**Static response of the logarithmic pixel**

A logarithmic pixel turns photocurrent into voltage by passing it through a transistor in weak inversion. With the photodiode at the source of an n-channel load, a fixed gate and a grounded body, the steady node voltage is

V = V₀ − U ln[(I_ph + I_d)/I₀], U = kT/q.

Here I_ph is the photocurrent, I_d the dark current, I₀ a freely chosen positive reference current, and V₀ the node voltage when the total current I_ph + I_d equals I₀. The voltage falls by U ln 10 per decade of total current. Per decade of light the fall is smaller whenever I_d > 0, and the derivation gives its size.

**Conventions and premises**

All voltages are measured from the grounded p-type body, and q is the positive elementary charge. The load has channel width W and length L. Its source is the n-side of the photodiode, at voltage V; its drain is held at V_D and its gate at V_G. The coordinate x is the depth below the oxide, and y runs along the channel from the source (y = 0) to the drain (y = L). The load current I is counted positive from drain to source. The premises are as follows.

1. The channel is long and uniform, so that between the junctions the electrostatic potential ψ is governed by the variation with depth alone.
2. The load is in weak inversion: the electron charge is left out of the electrostatics of the channel. Holes are in equilibrium with the body.
3. Electrons obey Boltzmann statistics, have a constant mobility μ, and are neither generated nor lost in the channel.
4. The photodiode is reverse biased, V > 0. It draws I_ph + I_d from the node, and both parts are independent of V. The photocurrent is proportional to the light power at fixed spectrum, and the dark current does not depend on the light.
5. The readout transistor senses the node with its gate and draws no steady current.

**Step 1: the electron charge in the channel**

By premises 1 and 2, the potential ψ(x), measured from the neutral body, is fixed by the body doping, the oxide and V_G. None of these varies along y, so ψ does not vary along y either, and it does not depend on V.

Let φ(y) be the electron quasi-Fermi potential, defined so that the electron quasi-Fermi energy lies qφ below the Fermi energy of the body. With n_p the equilibrium electron density in the neutral body, Boltzmann statistics give

n(x, y) = n_p exp{[ψ(x) − φ(y)]/U}.  (1)

The magnitude of the electron charge per unit area follows by integrating over depth, from the interface to the depletion edge x = d:

Q(φ) = Q₀ exp(−φ/U), Q₀ = q n_p ∫₀ᵈ exp[ψ(x)/U] dx.  (2)

The gate voltage sets both ψ(x) and d, and hence Q₀. At fixed gate Q₀ is a constant. The dependence on φ is a separate factor whose exponent contains U with no further coefficient.

**Step 2: the current of the load**

The electron current density along +y is μn times the gradient of the quasi-Fermi energy, which equals −qμn dφ/dy. The current counted from drain to source has the opposite sign. Integrated over the width and depth, it is

I = μ W Q(φ) dφ/dy.  (3)

Because electrons are neither generated nor lost in the channel, I is the same at every y. The n-type contacts fix φ(0) = V and φ(L) = V_D. Integrating (3) from source to drain with the charge from (2) gives

I L = μ W Q₀ ∫ exp(−φ/U) dφ, taken from φ = V to φ = V_D,
I L = μ W Q₀ U [exp(−V/U) − exp(−V_D/U)].

Division by L yields the load characteristic

I = I_X [exp(−V/U) − exp(−V_D/U)], I_X = μ (W/L) U Q₀.  (4)

The quantity I_X is a constant at fixed gate and temperature. The efficiency with which the gate moves the surface potential enters I_X through Q₀. It therefore affects the level of V, but it leaves the exponent −V/U unchanged.

**Step 3: the steady state of the node**

Write I_T = I_ph + I_d for the total current drawn by the photodiode, with I_T > 0. If C > 0 is the differential capacitance of the node, charge conservation gives

C dV/dt = I(V) − I_T.  (5)

In the steady state the left side vanishes, so I(V) = I_T. Inserting (4) and isolating the exponential gives

exp(−V/U) = I_T/I_X + exp(−V_D/U),

and therefore

V = −U ln[I_T/I_X + exp(−V_D/U)].  (6)

This is the one steady voltage, since the logarithm is single-valued. It lies below V_D because I_T/I_X is positive. It is also stable. From (4),

dI/dV = −(I_X/U) exp(−V/U) < 0.

If V is above its steady value, then I < I_T and (5) makes V fall; if V is below it, then I > I_T and V rises.

**Step 4: the saturated load**

Define the voltage obtained by dropping the drain term in (6):

V_s = U ln(I_X/I_T).  (7)

Since exp(−V_s/U) = I_T/I_X, this factor can be taken out of the bracket in (6):

V = V_s − U ln{1 + exp[−(V_D − V_s)/U]}.  (8)

For z > 0 the inequality 0 < ln(1 + z) < z holds. Hence

0 < V_s − V < U exp[−(V_D − V_s)/U].  (9)

The drain correction is thus small compared with U when V_D exceeds V_s by several U. Under this condition V is replaced by V_s. Choosing a reference current I₀ and setting V₀ = U ln(I_X/I₀), one finds

V = U ln(I_X/I₀) − U ln(I_T/I₀),

V = V₀ − U ln[(I_ph + I_d)/I₀].  (10)

This is the static response. A change of I₀ changes V₀ by a compensating amount, so V does not depend on the choice.

**Step 5: response to light**

The slope per decade of photocurrent follows from d(log₁₀ I_ph) = dI_ph/(I_ph ln 10). Differentiating (10) at constant I_d gives

dV/d(log₁₀ I_ph) = −U ln 10 · I_ph/(I_ph + I_d).  (11)

The last factor is the share of the photocurrent in the total current. It tends to 1 for I_ph ≫ I_d, where the fall per decade of light tends to U ln 10. It equals 1/2 where the two currents are equal.

In darkness, with I_d > 0, the node stands at V_d = V₀ − U ln(I_d/I₀). Subtracting (10) gives the signal measured from the dark level:

V_d − V = U ln(1 + I_ph/I_d).  (12)

For I_ph ≪ I_d the logarithm reduces to its first-order term, and the signal becomes U I_ph/I_d, which is linear in the light. Solving (12) for the photocurrent gives the inverse relation

I_ph = I_d {exp[(V_d − V)/U] − 1}.  (13)

The subtraction of 1 removes the dark current from the total current.

**Step 6: dark current equal to the smallest photocurrent**

Let the photocurrent range upward from I_min, and let I_d = I_min. Write I_ph = m I_min with m ≥ 1. The total current is then (m + 1) I_min, and at the lower end of the range it is 2 I_min. The fall of the node voltage from the lower end is, by (10),

ΔV(m) = U ln[(m + 1)/2].  (14)

Without dark current the same range would give U ln m. The difference is the swing lost to the dark current:

U ln m − ΔV(m) = U ln[2m/(m + 1)].  (15)

It is zero at m = 1, grows with m, and tends to U ln 2 as m → ∞. The loss is therefore bounded, however wide the range.

For the k-th decade, from m = 10^(k−1) to m = 10^k, equation (14) gives the fall

δ_k = U ln[(10^k + 1)/(10^(k−1) + 1)].  (16)

The first decade gives U ln(11/2) in place of U ln 10. As k grows, δ_k tends to U ln 10.

**Step 7: a consistency condition for weak inversion**

Premise 2 can be checked with the charge that the solution implies. The electron charge is largest at the source, where φ is smallest. Call it Q_S = Q₀ exp(−V/U). Equation (4) with I = I_T gives

Q_S = I_T L / {μ W U [1 − exp(−(V_D − V)/U)]}.  (17)

For this estimate treat the electrons as a sheet of charge Q at the interface. Let C_ox be the oxide capacitance per area, V_FB the flat-band voltage, ψ_s the surface potential, and Q_B(ψ_s) the magnitude of the depletion charge per area, which increases with ψ_s. Gauss's law gives

C_ox (V_G − V_FB − ψ_s) = Q_B(ψ_s) + Q.  (18)

Let ψ_s0 be the solution for Q = 0. Subtracting the two balances yields

C_ox (ψ_s0 − ψ_s) = Q + Q_B(ψ_s) − Q_B(ψ_s0).

If ψ_s exceeded ψ_s0, the left side would be negative and the right side positive, so this case is excluded. Hence ψ_s ≤ ψ_s0, the difference of the depletion charges is not positive, and

0 ≤ ψ_s0 − ψ_s ≤ Q/C_ox.  (19)

The neglect of electrons in the electrostatics is consistent when Q_S/C_ox ≪ U, because exp(ψ_s/U) then changes by a small fraction.

**Numerical illustration**

Consider a model silicon pixel at 300 K with V_D = 3.3 V. Its smallest photocurrent is 10⁻¹⁴ A, its dark current has the same value, and the photocurrent spans four decades. The gate bias is represented by an assumed node voltage V₀ = 0.8 V at a total current I₀ = 10⁻¹² A. The thermal voltage is U = 25.9 mV, so the fall per decade of total current is U ln 10 = 59.5 mV.

Equations (10) and (16) give the following values, with I_ph = 10^k I_min.

| k | Node voltage V (V) | Fall over the preceding decade (mV) |
|---|---|---|
| 0 | 0.9011 | – |
| 1 | 0.8571 | 44.1 |
| 2 | 0.7997 | 57.3 |
| 3 | 0.7404 | 59.3 |
| 4 | 0.6809 | 59.5 |

At the smallest photocurrent the local slope from (11) is −29.8 mV per decade of light, half the slope for the total current. The whole range produces a fall of 220.2 mV. Without dark current it would be 238.1 mV, so the dark current costs 17.9 mV of swing.

With a dark current of 10⁻¹⁴ A the node voltage levels off at V_d towards weak light, whereas without dark current it keeps rising by U ln 10 for each decade of falling photocurrent. Both curves follow (10) at 300 K with V₀ = 0.8 V and I₀ = 10⁻¹² A, and are continued below the smallest photocurrent of the pixel to show the dark level. They separate around I_ph = I_d and merge at strong light.

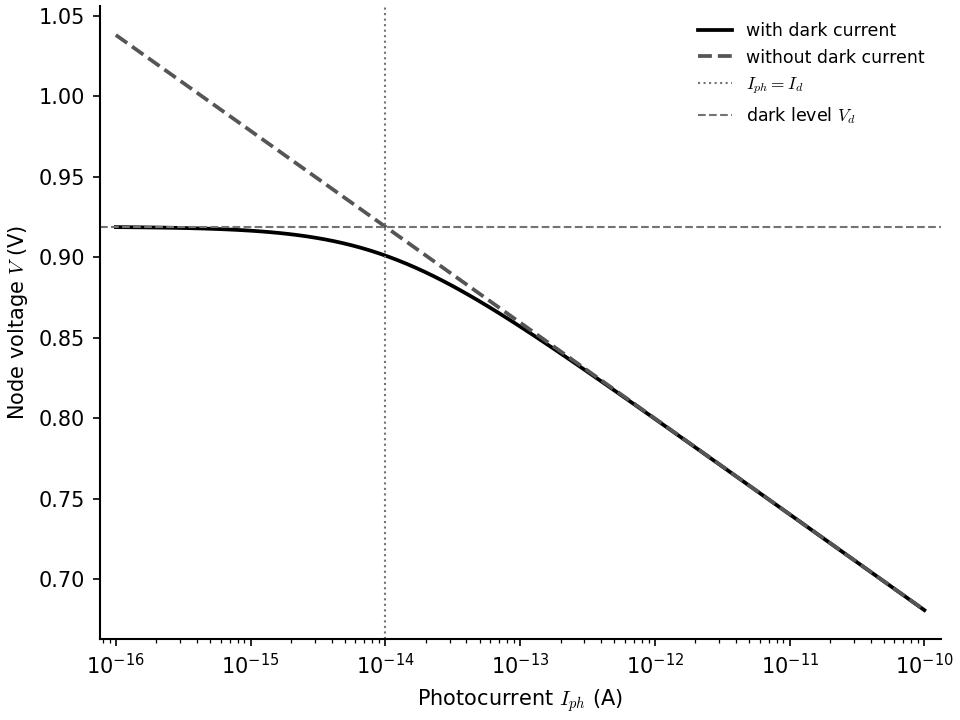

Three conditions of the solution can be checked for this model: the small drain correction, the small electron charge and the reverse bias. The bound (9) on the drain correction is largest at the highest node voltage, where it is 1.3 × 10⁻⁴² V. For the electron charge, take an assumed mobility of 500 cm²/(V s), an assumed ratio W/L = 1, and an oxide of assumed thickness 7 nm and assumed relative permittivity 4. At the largest photocurrent, (17) and (19) bound the shift of the surface potential by 0.015 mV, which is less than one thousandth of U. All tabulated node voltages are positive, so the photodiode stays reverse biased throughout the range.

If the dark current were ignored when reading the pixel, the total current would be taken for the photocurrent. At the lower end this would overstate the light by a factor of 2; at the upper end the factor would be 1 + 10^(−4). Equation (13) removes this error when the dark level V_d is known at the same temperature and gate voltage.